# How a promoter or poison shifts a surface rate constant: the dipole-field model

A metal contact film carries a few foreign adatoms and is exposed to nitrogen and ammonia. An electropositive adatom sets up an electric field at the neighbouring adsorption sites. That field changes the energies of adsorbed molecules and of transition states, and so the rate constants. The model has three parts.

1. Two adsorbates with normal dipoles $\mu_1,\mu_2$ at lateral distance $R$ on a metal interact with the energy
$$U_{12}=\frac{2\mu_1\mu_2}{4\pi\varepsilon_0R^3}.$$
2. The dipoles follow from the work-function change of a layer with $n$ adsorbates per area:
$$\Delta\phi=-\frac{n\mu}{\varepsilon_0}.$$
3. In the field $F$ of a promoter, the barrier from initial state IS to transition state TS shifts by
$$\delta E=-(\mu_{TS}-\mu_{IS})F-\tfrac12(\alpha_{TS}-\alpha_{IS})F^2,$$
and the rate constant is multiplied by $e^{-\delta E/k_BT}$.

Two derivations follow. The first uses image charges and a charge on a spring. The second solves Poisson's equation in Fourier space and differentiates a free energy.

## Conventions

The $z$ axis points out of the metal, and $z=0$ is the image plane. The metal fills $z<0$ and has potential zero. The space above has permittivity $\varepsilon_0$.

The dipole of an adsorbate with charges $q_i$ at heights $z_i$ is
$$\mu=\sum_i q_iz_i .$$
It counts the charges of the adsorbate and leaves out their images. It is positive when positive charge lies outward. If the adsorbate has a net charge, $\mu$ depends on the origin of $z$, which is why the image plane is named.

The field $F$ is the $z$ component of the field that the promoter and the metal charge induced by the promoter produce together. It is positive when it points outward. The polarisability $\alpha$ is the change of $\mu$ per unit of $F$, for the adsorbate in place on the metal. It is quoted below as a volume $\alpha/4\pi\varepsilon_0$.

$\Delta\phi$ is the change of the work function divided by the elementary charge $e$. A dipole with its positive end outward makes it negative.

## Route 1: image charges and a charge on a spring

### Step 1. The work function fixes the dipole

Spread charges $q$ at height $d$ with density $n$ per area. The metal surface takes up the opposite charge, so the field between surface and layer is $-nq/\varepsilon_0$, and above the layer it is zero. The potential outside is therefore higher than that of the metal by
$$\frac{nqd}{\varepsilon_0}=\frac{n\mu}{\varepsilon_0}.$$
An electron has charge $-e$, so its energy outside falls by $e$ times this amount. The work function falls with it, which gives $\Delta\phi=-n\mu/\varepsilon_0$. If each adsorbate has several charges, their contributions add, and the sum $\sum_i q_iz_i$ takes the place of $qd$.

### Step 2. Two charges above the metal

Put $q_1$ at height $d_1$ and $q_2$ at height $d_2$, a lateral distance $R$ apart. The metal acts on the space above like image charges $-q_1$ and $-q_2$ at heights $-d_1$ and $-d_2$.

The energy of the system is $\frac12\sum_i q_i\phi_i$, where $\phi_i$ is the potential at charge $i$ due to the other charge and both images. The charge on the metal adds nothing, because it sits at potential zero. The terms that contain both $q_1$ and $q_2$ occur twice, which cancels the factor $\frac12$:
$$U_{12}=\frac{q_1q_2}{4\pi\varepsilon_0}\left[\frac1{\sqrt{R^2+(d_1-d_2)^2}}-\frac1{\sqrt{R^2+(d_1+d_2)^2}}\right].$$

For heights small compared with $R$, expand each root:
$$\frac1{\sqrt{R^2+s^2}}=\frac1R-\frac{s^2}{2R^3}+\frac{3s^4}{8R^5}-\dots$$
The terms $1/R$ cancel. The next ones give $[(d_1+d_2)^2-(d_1-d_2)^2]/2R^3=2d_1d_2/R^3$. With the fourth-order terms,
$$U_{12}=\frac{2\mu_1\mu_2}{4\pi\varepsilon_0R^3}\left[1-\frac{3(d_1^2+d_2^2)}{2R^2}+\dots\right].$$
The leading term is the dipole law. Its factor 2 comes from the images: two isolated parallel dipoles side by side, each of size $\mu$, have half this energy.

The bracket shows what the dipole law leaves out. For assumed heights of 0.15 nm and 0.1 nm and an assumed distance of 0.7 nm, the full two-charge expression is 0.910 times the dipole law.

### Step 3. The field of the promoter

Let adsorbate 1 be the promoter, with dipole $\mu_P$. The energy of a small charge $q_2$ at height $z$ is $q_2\phi(z)$, and Step 2 gives
$$\phi(z)=\frac{2\mu_Pz}{4\pi\varepsilon_0R^3},\qquad F=-\frac{d\phi}{dz}=-\frac{2\mu_P}{4\pi\varepsilon_0R^3}.$$
The potential is linear in height, so a group of charges has the energy $\sum_i q_i\phi(z_i)=-\mu F$.

The sign follows from the geometry. An electropositive promoter has $\mu_P>0$, and beside it the field points into the metal.

### Step 4. An adsorbate that responds

Describe each state $s$ (IS or TS) by fixed charges and one mobile charge $q$ on a spring of stiffness $c_s$. The displacement along $z$ is $x$. The attraction of the adsorbate to its own images is part of the energy $E_s$ and of the spring. In the field of the promoter the energy is
$$E_s(x)=E_s+\tfrac12c_sx^2-(\mu_s+qx)F.$$

The classical thermal weight of the state is the integral over $x$. Completing the square gives
$$\int_{-\infty}^{\infty}e^{-E_s(x)/k_BT}dx=\sqrt{\frac{2\pi k_BT}{c_s}}\;e^{-E_s/k_BT}\exp\left[\frac{\mu_sF+\frac12\alpha_sF^2}{k_BT}\right],\qquad \alpha_s=\frac{q^2}{c_s}.$$
The mean displacement is $qF/c_s$, so the mean dipole is $\mu_s+\alpha_sF$, and $\alpha_s$ is the polarisability defined above. The square root does not contain $F$. The field therefore acts on the weight as if the energy of the state had changed by
$$\delta E_s=-\mu_sF-\tfrac12\alpha_sF^2 .$$
The factor $\frac12$ is the balance of two terms: the field gains $\alpha_sF^2$ from the displaced charge, and the spring stores half of that.

### Step 5. The rate constant

Transition-state theory writes the rate constant as $k_BT/h$ times the ratio of the weights of TS and IS, with the motion along the reaction path removed from the weight of TS. All factors without $F$ cancel when the promoted rate constant is divided by the bare one:
$$\frac{k(F)}{k(0)}=\frac{e^{-\delta E_{TS}/k_BT}}{e^{-\delta E_{IS}/k_BT}}=e^{-\delta E/k_BT},\qquad \delta E=\delta E_{TS}-\delta E_{IS}.$$
Inserting $\delta E_s$ gives the stated barrier shift.

## Route 2: Fourier modes and a free-energy derivative

This route uses no image charges and no spring.

### Step 1. Poisson's equation, one mode at a time

Put a charge $q$ at height $d$ above the origin of the surface. Write the potential as a sum over lateral wave vectors:
$$\phi(\boldsymbol\rho,z)=\int\frac{d^2g}{(2\pi)^2}\,\tilde\phi(g,z)\,e^{i\mathbf g\cdot\boldsymbol\rho}.$$
Poisson's equation becomes
$$\frac{d^2\tilde\phi}{dz^2}-g^2\tilde\phi=-\frac{q}{\varepsilon_0}\,\delta(z-d).$$

The potential vanishes at $z=0$ and stays finite far away. Hence $\tilde\phi=A\sinh gz$ below the charge and $\tilde\phi=Be^{-gz}$ above it. At $z=d$ the potential is continuous, and its slope drops by $q/\varepsilon_0$:
$$A\sinh gd=Be^{-gd},\qquad gA\cosh gd+gBe^{-gd}=\frac q{\varepsilon_0}.$$
Using the first condition in the second gives $gA(\cosh gd+\sinh gd)=q/\varepsilon_0$, and so
$$A=\frac{q\,e^{-gd}}{\varepsilon_0g},\qquad B=\frac{q\sinh gd}{\varepsilon_0g}.$$

### Step 2. One coefficient gives both the work function and the field

**Uniform mode.** As $g\to0$, $B\to qd/\varepsilon_0=\mu/\varepsilon_0$. The laterally averaged potential outside a layer of density $n$ is $n$ times this value. The work-function change is therefore $\Delta\phi=-n\mu/\varepsilon_0$.

**All modes together.** Let $d\to0$ at fixed $\mu=qd$. Then $B\to\mu/\varepsilon_0$ for every $g$. The angular part of the integral gives the Bessel function $2\pi J_0(g\rho)$, so
$$\phi(\rho,z)=\frac{\mu}{2\pi\varepsilon_0}\int_0^\infty g\,e^{-gz}J_0(g\rho)\,dg=\frac{\mu}{2\pi\varepsilon_0}\,\frac{z}{(\rho^2+z^2)^{3/2}} .$$
The last step is minus the $z$ derivative of the integral $\int_0^\infty e^{-gz}J_0(g\rho)\,dg=(\rho^2+z^2)^{-1/2}$.

For the promoter, $\mu=\mu_P$. The field at the surface at distance $\rho=R$ is
$$F=-\left.\frac{\partial\phi}{\partial z}\right|_{z=0}=-\frac{\mu_P}{2\pi\varepsilon_0R^3}=-\frac{2\mu_P}{4\pi\varepsilon_0R^3}.$$

### Step 3. The free energy as a function of the field

Bring the charges of a second adsorbate to their places while the promoter is held fixed. The metal stays at potential zero. The work done against the promoter's field is $\sum_iq_i\phi(z_i)=-MF$, where $M=\sum_iq_iz_i$ and the field is taken as uniform over the adsorbate. The work against the adsorbate's own induced charge belongs to the Hamiltonian $H_s$ of state $s$ on the bare metal. The full Hamiltonian is $H_s-MF$.

$M$ may be a quantum operator that does not commute with $H_s$. The free energy of the state is
$$G_s(F)=-k_BT\ln\mathrm{Tr}\,e^{-(H_s-MF)/k_BT}.$$
Factors under a trace may be permuted cyclically, so the derivative of the exponential can be taken as for ordinary numbers:
$$\frac{dG_s}{dF}=-\frac{\mathrm{Tr}\,M\,e^{-(H_s-MF)/k_BT}}{\mathrm{Tr}\,e^{-(H_s-MF)/k_BT}}=-m_s(F).$$
The slope of the free energy is minus the mean dipole $m_s$.

Now assume a linear response, $m_s(F)=\mu_s+\alpha_sF$. Integration from zero field gives
$$G_s(F)-G_s(0)=-\mu_sF-\tfrac12\alpha_sF^2 .$$
The factor $\frac12$ arises here because the induced dipole grows together with the field. For an adsorbate with $\alpha_s=0$, the field from Step 2 turns this into $2\mu_P\mu_s/4\pi\varepsilon_0R^3$, which is the interaction law again.

### Step 4. The slope of the rate constant

In transition-state theory $k=(k_BT/h)\,e^{-(G_{TS}-G_{IS})/k_BT}$. Differentiate its logarithm:
$$\frac{d\ln k}{dF}=\frac{m_{TS}(F)-m_{IS}(F)}{k_BT}.$$
The difference of the two dipoles sets the sensitivity of the rate constant to the field. Integrating from $0$ to $F$ with the linear response gives
$$\ln\frac{k(F)}{k(0)}=\frac{(\mu_{TS}-\mu_{IS})F+\frac12(\alpha_{TS}-\alpha_{IS})F^2}{k_BT}=-\frac{\delta E}{k_BT}.$$
This is the result of Route 1.

## What each route assumes

| Premise | Route 1 | Route 2 |
|---|---|---|
| Metal | Flat perfect conductor, replaced by images | Flat perfect conductor, as a boundary condition |
| Promoter | Fixed charges, height small compared with $R$ | Fixed dipole, limit of zero height |
| Field over the adsorbate | Uniform | Uniform |
| Adsorbate | Classical charge on a harmonic spring | Any Hamiltonian whose mean dipole is linear in $F$ |
| Rate | Transition-state theory, ratio of weights | Transition-state theory, slope of the free energy |

Both routes use the same field for IS and TS, so both states are taken at the same distance from the promoter. Both leave the promoter's dipole unchanged when the molecule reacts. Both describe an interaction through the field alone, without chemical bonding between promoter and adsorbate.

Route 1 shows the first correction for finite height. Route 2 shows what to do when the response is not linear: keep $m_s(F)$ as it is and integrate it.

## Worked example: nitrogen and ammonia on a promoted contact metal

The film is a model system at 700 K. Every other input below is an assumed parameter, so the results belong to the model and not to a particular metal.

**From work function to field.** A calibration layer has an assumed density of 0.2 adatoms per nm² and an assumed work-function change of −0.5 V. Then:

- The promoter dipole is $\mu_P=-\varepsilon_0\Delta\phi/n$ = 0.138 e nm.
- At the distance of 0.7 nm, the field of one promoter is −1.16 V/nm. The minus sign means that it points into the metal.

**Molecular data.** The assumed dipoles and polarisability volumes are listed with the resulting energy shifts $\delta E_s$.

| State | $\mu_s$ (e nm) | $\alpha_s/4\pi\varepsilon_0$ (Å³) | $\delta E_s$ (meV) |
|---|---|---|---|
| Adsorbed N₂ | −0.01 | 2 | −12.5 |
| TS of N₂ dissociation | −0.06 | 4 | −71.5 |
| Adsorbed NH₃ | 0.03 | 2 | 33.9 |

The promoter stabilises the molecular N₂, whose assumed dipole points inward. It destabilises NH₃, whose assumed dipole points outward. It stabilises the transition state more than the adsorbed N₂.

**Rate constant.** The barrier for dissociation of adsorbed N₂ shifts by −58.9 meV. Of this, −58.0 meV comes from the dipoles and −0.935 meV from the polarisabilities. The rate constant is multiplied by 2.66.

**Adsorption constants.** A gas molecule far from the surface does not feel $F$. The equilibrium constant of adsorption is therefore multiplied by $e^{-\delta E_s/k_BT}$, with $s$ the adsorbed state. The factor is 1.23 for N₂ and 0.570 for NH₃.

## From the rate constant to a non-uniform surface

A promoted film has sites in different fields, and a microkinetic model gives each class of sites its own constants. Take molecular adsorption in equilibrium with the gas, one molecule per site, followed by slow dissociation of N₂. The coverage of N₂ on one class is
$$\theta_N=\frac{K_Np_N}{1+K_Np_N+K_Hp_H},$$
where $K_N,K_H$ are the adsorption constants and $p_N,p_H$ the pressures. The rate per site is $k\theta_N$.

**Few molecules on the surface.** When both products $Kp$ are small compared with 1, the rate is $kK_Np_N$. The promoter multiplies it by
$$e^{-\delta E/k_BT}\,e^{-\delta E_{IS}/k_BT}=e^{-\delta E_{TS}/k_BT}.$$
The initial state drops out, and the factor for the model is 3.27. This differs from the factor for $k$ because the promoter also raises the coverage of N₂.

**Ammonia blocks sites.** Let $K_Np_N$ remain small, but let $b=K_Hp_H$ on the bare sites have the assumed value 2. The promoter multiplies $K_H$ by $f_H$ = 0.570, so the rate on a promoted site rises by the factor
$$e^{-\delta E_{TS}/k_BT}\,\frac{1+b}{1+bf_H},$$
which is 4.58 for the model. It exceeds the previous factor because NH₃ leaves part of the promoted sites.

**Average over the film.** Let an assumed fraction 0.3 of the sites be promoted in this way, while the others feel no field. With these two classes, the rate of the film is 2.07 times that of the bare film. The average is taken over rates. Averaging the fields first would give a different number, because the rate depends exponentially on the field.

## Reversing the sign: from promoter to poison

An electronegative adatom with dipole $-\mu_P$ at the same distance reverses $F$. The dipole part of $\delta E$ changes sign, and the polarisability part does not. In the model the rate constant of N₂ dissociation is then multiplied by 0.388: the adatom acts as a poison for this step.

How quickly does the effect of either adatom on N₂ dissociation fade with distance? The plot shows the factor $k(F)/k(0)$ against $R$ for one adatom of dipole $+\mu_P$ or $-\mu_P$, with $\mu_P$ = 0.138 e nm, the temperature of 700 K and the molecular data held fixed. From 2.66 for the promoter and 0.388 for the poison at 0.7 nm, the two curves approach 1 from opposite sides as the distance grows.

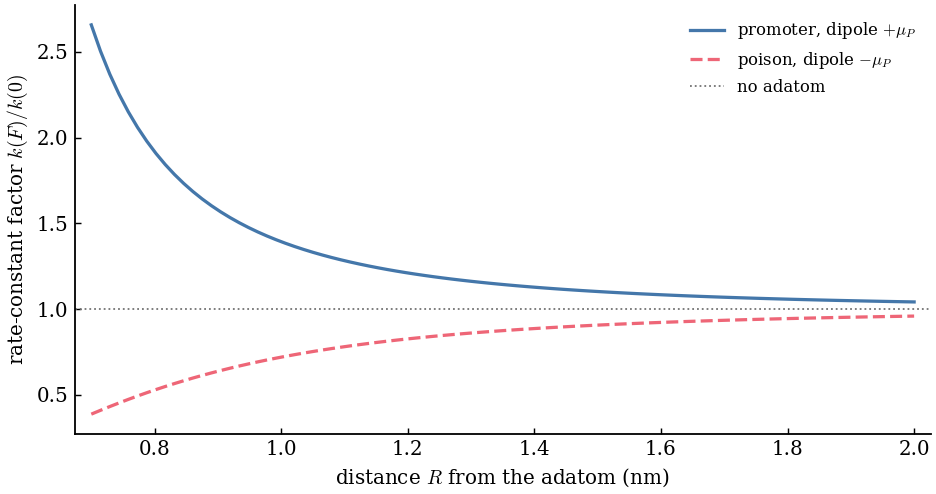

The word "promoter" thus belongs to a pair of adatom and elementary step. With small $F$, the sign of $(\mu_{TS}-\mu_{IS})F$ decides: positive means faster, negative means slower.

## Practice

**1. Range of the effect.** At what distance does the dipole part of the barrier shift equal $k_BT$ in magnitude?

*Solution.* Set $2\mu_P|\mu_{TS}-\mu_{IS}|/4\pi\varepsilon_0R^3=k_BT$. Then
$$R=\left(\frac{2\mu_P|\mu_{TS}-\mu_{IS}|}{4\pi\varepsilon_0k_BT}\right)^{1/3},$$
which is 0.691 nm for the model. Doubling the promoter's dipole increases this distance by the factor $2^{1/3}$.

**2. Two promoters.** A site has two equal promoters, each at the distance 0.7 nm. By what factor does the rate constant of N₂ dissociation change?

*Solution.* The potentials of fixed charges add, so the field is $2F$. The dipole part of the barrier shift doubles, and the polarisability part becomes four times as large. The factor is 7.28. It is larger than the square of the single-promoter factor by $e^{(\alpha_{TS}-\alpha_{IS})F^2/k_BT}$.

**3. Separating the two parts.** The rate constant changes by $r_+$ in the field $F$ and by $r_-$ in the field $-F$. Find the differences of dipole and polarisability.

*Solution.* Add and subtract the logarithms:
$$\mu_{TS}-\mu_{IS}=\frac{k_BT}{2F}\ln\frac{r_+}{r_-},\qquad \alpha_{TS}-\alpha_{IS}=\frac{k_BT}{F^2}\ln(r_+r_-).$$
With the promoter and poison factors of the model, 2.66 and 0.388, these formulas return −0.0500 e nm and a polarisability volume of 2.00 Å³, the differences between the table entries.